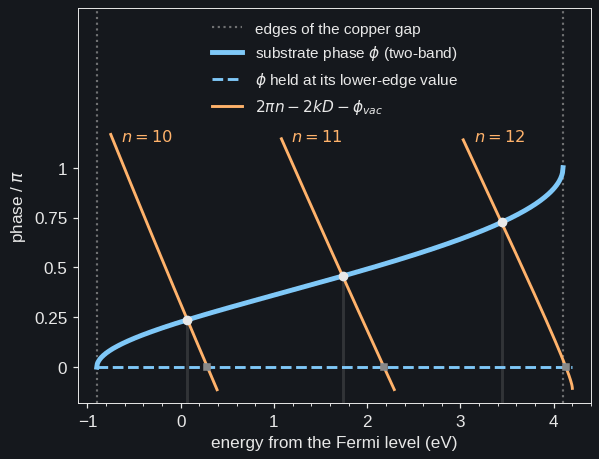

**Figure 1.** Graphical solution of the quantization condition $2kD+\phi+\phi_{\rm vac}=2\pi n$ for a seven-layer Pb(111) film on Cu(111), with motion normal to the layers only. Here $k$ is the electron wavevector in the film, $D=20.0$ Å the film thickness, and $\phi$ and $\phi_{\rm vac}$ the reflection phases at the copper and vacuum sides. Solid blue: $\phi$ from a two-band model of the copper gap, matched to a free-electron film. Dashed blue: $\phi$ frozen at its lower-edge value. Orange: the phase that the substrate must supply for each integer $n$. White circles mark the film levels, grey squares the levels with frozen phase. Dotted lines mark the gap edges. Gap edges, work function and film potential are rough typical inputs.

A film level exists where the phase supplied by the substrate equals the phase required by the rest of the round trip, that is, where a blue curve meets an orange one in Fig. 1. Each square and its circle lie on the same orange curve, so the level shift caused by the substrate is the circle's height divided by the steepness of that curve. The $n=11$ curve falls from $\pi$ to zero in about 0.96 eV, a slope of $-1.04\pi$ per eV, and its neighbours are similarly steep. The downward shift therefore grows from $n=10$ to $n=12$ almost in proportion to $\phi$ itself.

The slope of $\phi$ draws the levels closer together. Between 1 and 2 eV the solid curve rises by about $0.13\pi$, so the total round-trip phase advances at $1.17\pi$ per eV instead of $1.04\pi$. Successive levels require a further $2\pi$, which gives a spacing of $2/1.17\approx1.7$ eV, against $2/1.04\approx1.9$ eV with frozen phase; the circles and squares follow these two spacings. The electron's evanescent tail in copper thus adds roughly an eighth to the energy dependence of the round-trip phase. This contribution increases towards both dotted lines, where the tail penetrates farthest and $\phi$ steepens. Over the whole gap $\phi$ gains half of the $2\pi$ that separates successive orange curves at fixed energy, and so contributes half a level. Here that half decides the count: the $n=12$ level lies inside the gap, whereas its frozen-phase counterpart falls just above the upper edge, by a margin too small to survive a modest change of the inputs. The energies are those of a model with total reflection and a uniform film potential; the crystal potential of lead, omitted here, would lower the upper level by roughly 0.3 eV.